# Pressure rise on dissociation: the assumption of equal pumping speeds

## 1. Premises and the uncorrected result

A chamber of volume $V$ is fed with a molecular gas and pumped through an exhaust. Index 0 marks the feed molecule and $i\ge 1$ the products. "Off" and "on" refer to the plasma.

- **P1.** The chamber is well mixed and in a steady state. The neutrals form an ideal gas at one temperature $T$, the same with the plasma on and off. The pressure is that of the neutrals: $k_BT$ times the sum of their number densities $n_i$.
- **P2.** The feed enters at a fixed rate of $G$ molecules per unit time. The exhaust is not adjusted when the plasma is lit.
- **P3.** With the plasma on, a fraction $a$ of the entering molecules is converted. Each converted molecule yields on average $\nu_i$ gas particles of species $i$, counted after all gas and wall reactions. The total is $m=\sum_{i\ge1}\nu_i>1$.
- **P4.** Species $i$ leaves at the rate $S_in_i$. Its volumetric pumping speed $S_i$ does not depend on the densities.
- **P5.** All species have the same speed, $S_i=S_0$.

P5 is the assumption examined here. P1 to P4 are kept throughout.

With the plasma off, $G=S_0n_{\rm off}$, so $p_{\rm off}=k_BT\,G/S_0$. With the plasma on, each species is pumped as fast as it is supplied:

$$S_0n_0=(1-a)G,\qquad S_in_i=a\nu_iG\quad(i\ge1).\tag{1}$$

Divide each balance by its own speed, add the densities and divide by $n_{\rm off}$:

$$\frac{p_{\rm on}}{p_{\rm off}}=1-a+a\sum_{i\ge1}\nu_ir_i,\qquad r_i\equiv\frac{S_0}{S_i}.\tag{2}$$

P5 sets every $r_i$ to 1, which gives the uncorrected result

$$\frac{p_{\rm on}}{p_{\rm off}}=1+a(m-1).\tag{3}$$

## 2. Where the assumption enters

Adding the balances (1) as they stand gives a total outflow of $G[1+a(m-1)]$ particles per unit time. This step does not use P5. The right side of (3) is therefore the ratio of particle *flows*, whatever the speeds are.

P5 enters in turning flows into densities, between (2) and (3). Define the pumping time of species $i$ as $\tau_i=V/S_i$. By (1), its density is its net supply rate times $\tau_i/V$. The weight $r_i=\tau_i/\tau_0$ is its pumping time relative to that of the feed. A product that is pumped twice as fast as the feed counts as half a particle in the pressure.

Subtract (3) from (2):

$$\frac{p_{\rm on}}{p_{\rm off}}=1+a(m-1)+\Delta,\qquad \Delta=-a\sum_{i\ge1}\nu_i(1-r_i).\tag{4}$$

For $a>0$, $\Delta$ vanishes if and only if $\sum_{i\ge1}\nu_i/S_i=m/S_0$. So (3) needs the harmonic mean of the product speeds, weighted by $\nu_i$, to equal the speed of the feed. P5 is one way to meet this condition.

Equations (3) and (4) are compared at the same $a$. To see what this holds fixed, let each feed molecule in the chamber be converted at a net frequency $k_d$. Then $G=(S_0+k_dV)n_0$, and

$$a=\frac{k_dVn_0}{G}=\frac{k_dV}{k_dV+S_0}.$$

No product speed appears. At fixed $k_d$ and $S_0$, dropping P5 leaves $a$ unchanged.

## 3. An exhaust that distinguishes the species

To evaluate $\Delta$, replace P5 by a model of the exhaust.

- **E1.** The chamber opens into a plenum through a screen of vanishing thickness, with holes of total area $A$. The holes act independently and are small compared with the mean free path, so particles cross them without collisions.
- **E2.** On both sides of the screen the gas is Maxwellian, at rest and at temperature $T$. No reactions occur on the screen or in the plenum.
- **E3.** A pump empties the plenum with a speed $S_p$ that is the same for all species.

Let $M_i$ be the mass of one particle and $v$ its velocity component normal to the screen. The one-way flow through the holes is $C_in_i$, with the conductance

$$C_i=A\int_0^\infty v\,\sqrt{\frac{M_i}{2\pi k_BT}}\;e^{-M_iv^2/2k_BT}\,dv=A\sqrt{\frac{k_BT}{2\pi M_i}}.\tag{5}$$

Let $n_i'$ be the density in the plenum. In the steady state the net flow through the screen equals the flow into the pump:

$$S_in_i=C_i(n_i-n_i')=S_pn_i'.$$

Eliminating $n_i'$ gives the series rule

$$\frac1{S_i}=\frac1{S_p}+\frac1{C_i}.\tag{6}$$

Define the mass ratio $\mu_i$ and the share $w$ of the screen in the total flow resistance $1/S_0$ of the feed:

$$\mu_i=\frac{M_i}{M_0},\qquad w=\frac{S_0}{C_0}=\frac{S_p}{S_p+C_0},\qquad 0<w<1.$$

By (5), $1/C_i=\sqrt{\mu_i}/C_0$. By (6), $S_0/S_p=1-w$. Multiplying (6) by $S_0$ then gives

$$r_i=1-w\left(1-\sqrt{\mu_i}\right).\tag{7}$$

In the limit $w\to0$ the pump limits the flow and P5 is recovered. In the limit $w\to1$ the screen limits the flow and $r_i\to\sqrt{\mu_i}$. Thus $w$ is the parameter that measures the departure from P5.

## 4. The first correction

Insert (7) in (4):

$$\boxed{\;\frac{p_{\rm on}}{p_{\rm off}}=1+a(m-1)-a\,w\,(m-s),\qquad s\equiv\sum_{i\ge1}\nu_i\sqrt{\mu_i}\;}\tag{8}$$

The first correction is $\Delta=-aw(m-s)$. Since (7) is linear in $w$, no higher powers of $w$ follow, and (8) holds for all $0<w<1$ under P1 to P4 and E1 to E3. It has the form of (3), with $m$ replaced by the effective count $(1-w)m+ws$.

Measure the correction against the uncorrected rise $a(m-1)$:

$$\eta\equiv\frac{-\Delta}{a(m-1)}=w\,\frac{m-s}{m-1},\qquad \frac{p_{\rm on}}{p_{\rm off}}-1=a(m-1)(1-\eta).\tag{9}$$

The conversion $a$ cancels from $\eta$. Weak dissociation makes the rise small, but it does not reduce the fraction of the rise that is lost.

**Sign and bounds.** Suppose that the products together contain the atoms of the feed molecule and no others, and that each is lighter than the feed. Then $\sum_{i\ge1}\nu_i\mu_i=1$ and $0<\mu_i<1$.

- Since $\sqrt{\mu_i}>\mu_i$, it follows that $s>1$.
- The Cauchy–Schwarz inequality gives $s^2\le\left(\sum\nu_i\right)\left(\sum\nu_i\mu_i\right)=m$, with equality for fragments of equal mass.

Putting $1<s\le\sqrt m$ into (9) gives

$$w\,\frac{\sqrt m}{\sqrt m+1}\le\eta<w.\tag{10}$$

The lower bound is positive, so (3) overestimates the rise. The upper bound is below 1, so the pressure still rises. At given $m$ and $w$, the correction is smallest when the molecule splits into equal masses.

## 5. Size for SF₆ in a silicon etcher

First take the etcher with no silicon exposed. The model chemistry is the single net reaction

$$\mathrm{SF_6\to SF_4+2\,F},\qquad m=3.$$

The given atomic masses are 32.06 amu for S, 18.998 amu for F and 28.085 amu for Si. The gas temperature is 300 K and the feed is 10¹⁹ molecules per second.

The assumed parameters of the model are a pump speed $S_p$ of 0.5 m³/s, an open area $A$ of 25 cm² and a conversion $a$ of 0.5. All results below belong to this model reactor.

Equations (5) to (7) give $w=$ 0.793 and the following values. The last row is used in Section 7.

| Species | $M_i$ (amu) | $\sqrt{\mu_i}$ | $C_i$ (m³/s) | $S_i$ (m³/s) | $r_i$ |
|---|---|---|---|---|---|
| SF₆ | 146 | 1 | 0.130 | 0.103 | 1 |
| SF₄ | 108 | 0.860 | 0.152 | 0.116 | 0.889 |
| F | 19.0 | 0.361 | 0.361 | 0.210 | 0.493 |
| SiF₄ | 104 | 0.844 | 0.154 | 0.118 | 0.876 |

The mass sum is $s=\sqrt{\mu_{\rm SF_4}}+2\sqrt{\mu_{\rm F}}=$ 1.58. Hence $\eta/w=$ 0.709, which lies between the bounds 0.634 and 1 set by (10). The pressure with the plasma off is 0.401 Pa.

| Quantity | Equal speeds, (3) | Corrected, (8) |
|---|---|---|
| Effective particle count | 3 | 1.87 |
| $p_{\rm on}/p_{\rm off}$ | 2 | 1.44 |
| $p_{\rm on}$ (Pa) | 0.801 | 0.576 |
| $p_{\rm on}-p_{\rm off}$ (Pa) | 0.401 | 0.175 |

The correction is $\Delta=$ −0.563. It removes 56 % of the uncorrected rise, which is more than half, and 28 % of the uncorrected total pressure. The two fluorine atoms supply 90 % of the sum in (4), because each is pumped 2.03 times as fast as an SF₆ molecule.

**Dependence on the exhaust.** As $w\to1$, the effective count falls to $s$ and the pressure ratio at this $a$ falls to 1.29. In the other direction, (9) shows that $\eta<1/10$ requires $w<$ 0.141. With the same pump, this needs an open area above 584 cm², or 23.4 times the assumed one.

The open area $A$ is varied in the figure, which shows the pressure ratio (8) at fixed $S_p=$ 0.5 m³/s and $a=$ 0.5. The ratio climbs from the screen limit of 1.29 at small areas toward the equal-speed value of 2 at large ones, and is halfway between them at $A=$ 96 cm², where $C_0=S_p$ and $w=1/2$. The model reactor, marked at 25 cm², lies on the side where the screen limits the flow.

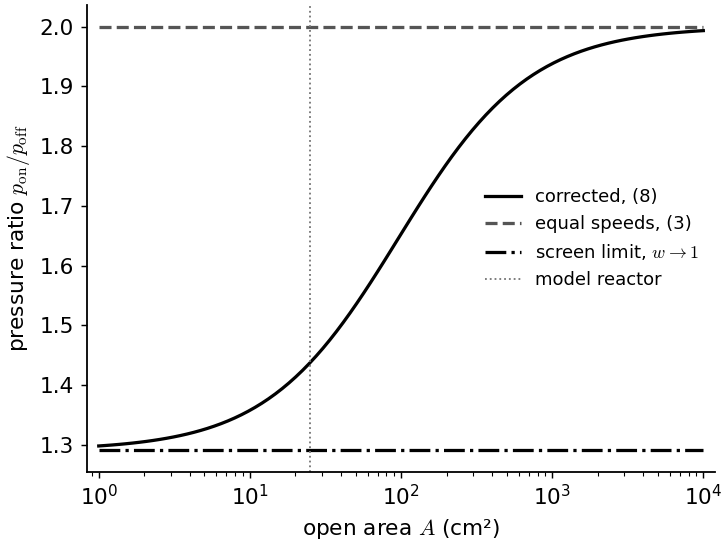

**Check of E1.** Treat all particles as hard spheres with an assumed common diameter $d$ of 0.5 nm, and assume holes of diameter 0.3 mm. In a Maxwellian mixture of such spheres the mean free path is

$$\lambda_i=\Big[\pi d^2\sum_{j\ge0} n_j\sqrt{1+M_i/M_j}\Big]^{-1}.$$

It is shortest for the heaviest species, SF₆. With the densities from (1), that path is 4.6 mm, more than ten hole diameters.

## 6. Reading the pressure rise

Suppose the reactor obeys (8), but its pressure ratio is converted to a dissociated fraction with (3). By (9), the apparent fraction is

$$a_{\rm app}=\frac{p_{\rm on}/p_{\rm off}-1}{m-1}=a(1-\eta).\tag{11}$$

In the model, $a_{\rm app}=$ 0.219, against the actual 0.5. The conversion is underestimated by a factor of 2.29.

The rise can also be read as a fluorine pressure. Equation (1) gives $p_{\rm F}=2a\,r_{\rm F}\,p_{\rm off}$, and (2) gives $p_{\rm on}-p_{\rm off}=a(r_{\rm SF_4}+2r_{\rm F}-1)\,p_{\rm off}$. Subtracting and using (7),

$$p_{\rm F}-(p_{\rm on}-p_{\rm off})=a\,w\left(1-\sqrt{\mu_{\rm SF_4}}\right)p_{\rm off}.\tag{12}$$

Under P5 the rise equals $p_{\rm F}$, since each SF₄ molecule replaces one SF₆ molecule. Without P5 the two differ through the speed of SF₄, while the speed of F cancels from the difference. In the model $p_{\rm F}=$ 0.197 Pa, and the rise falls short of it by 11 %. This is smaller than the 56 % by which $a_{\rm app}$ falls short of $a$.

## 7. With silicon being etched

Now let a prescribed fraction $b$ of the released fluorine atoms react with the wafer, and take SiF₄ as the sole etch product of the model. The net reaction per converted molecule is

$$\mathrm{SF_6}+\tfrac b2\,\mathrm{Si}\to\mathrm{SF_4}+2(1-b)\,\mathrm F+\tfrac b2\,\mathrm{SiF_4}.$$

The wafer loses $abG/2$ atoms per unit time, so a comparison at the same $a$ and $b$ is one at the same etch rate. The two sums become

$$m=3-\tfrac32b,\qquad s=\sqrt{\mu_{\rm SF_4}}+2(1-b)\sqrt{\mu_{\rm F}}+\tfrac b2\sqrt{\mu_{\rm SiF_4}}.$$

The wafer adds mass to the gas, so the premise of the bounds (10) is no longer met. Equations (8) and (9) did not use that premise and still apply. With the same $a$ and $w$ as before:

| $b$ | $m$ | $s$ | Ratio from (3) | Ratio from (8) | $\eta$ |
|---|---|---|---|---|---|
| 0 | 3 | 1.58 | 2 | 1.44 | 0.563 |
| 1/2 | 9/4 | 1.43 | 1.62 | 1.30 | 0.519 |
| 1 | 3/2 | 1.28 | 1.25 | 1.16 | 0.345 |

The relative correction falls down the table as light atoms are replaced by heavier molecules. It still exceeds one third when all the fluorine is consumed.

Each SiF₄ molecule replaces four F atoms in the outflow. By (2) and (7), etching changes the pressure at fixed $a$ by

$$\frac{p_{\rm on}(b)-p_{\rm on}(0)}{p_{\rm off}}=-\frac{ab}{2}\Big[3(1-w)+w\left(4\sqrt{\mu_{\rm F}}-\sqrt{\mu_{\rm SiF_4}}\right)\Big].\tag{13}$$

The bracket is positive for every $w$ between 0 and 1, because $M_{\rm SiF_4}<16M_{\rm F}$. Etching therefore lowers the pressure, with or without P5. Under P5 the bracket is 3, and in the model it is 1.10. When the silicon is used up and $b$ drops to zero at fixed $a$, the pressure steps up by 37 % of the step that equal pumping speeds predict.